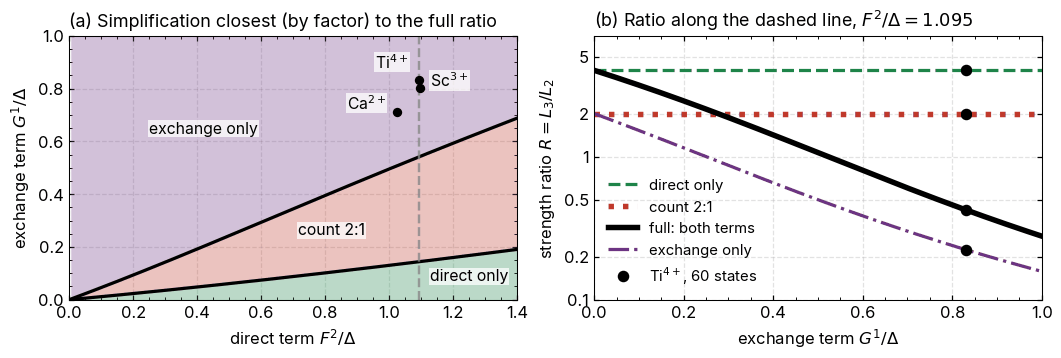

# Three shortcuts for an edge ratio

Free Ca²⁺, Sc³⁺ and Ti⁴⁺ ions absorb X-rays by lifting a 2p electron into an empty d shell. $L_2$ is the highest line, $L_3$ all lower ones. Multiplet calculations give their strength ratio $R$; $\Delta$ is the 2p spin–orbit splitting.

## Where each shortcut works

1. **In (b), the thick curve starts on the green line.** Without exchange ($G^1$), the direct quadrupole attraction ($F^2$) is all that mixes the edges, and it moves strength to $L_3$.

2. **Further right, the curve crosses the dotted line.** Here counting electrons, four $2p_{3/2}$ to two $2p_{1/2}$, gives the right ratio. Both terms are still present, but exchange moves strength to $L_2$ and offsets the direct term.

3. **In (a), all three ions share one colour.** Their exchange is strong enough to make "exchange only" the closest shortcut.

## How good is the closest?

4. **In (b), compare the lowest two Ti⁴⁺ dots.** They read about 0.42 and 0.22, so the best shortcut is still wrong by a factor of $0.42/0.22\approx1.9$.

5. **The gap between the thick and purple curves hardly changes.** On a logarithmic axis, equal gaps are equal factors. Along this line, doubling the exchange-only ratio therefore roughly restores the direct term, even where exchange dominates.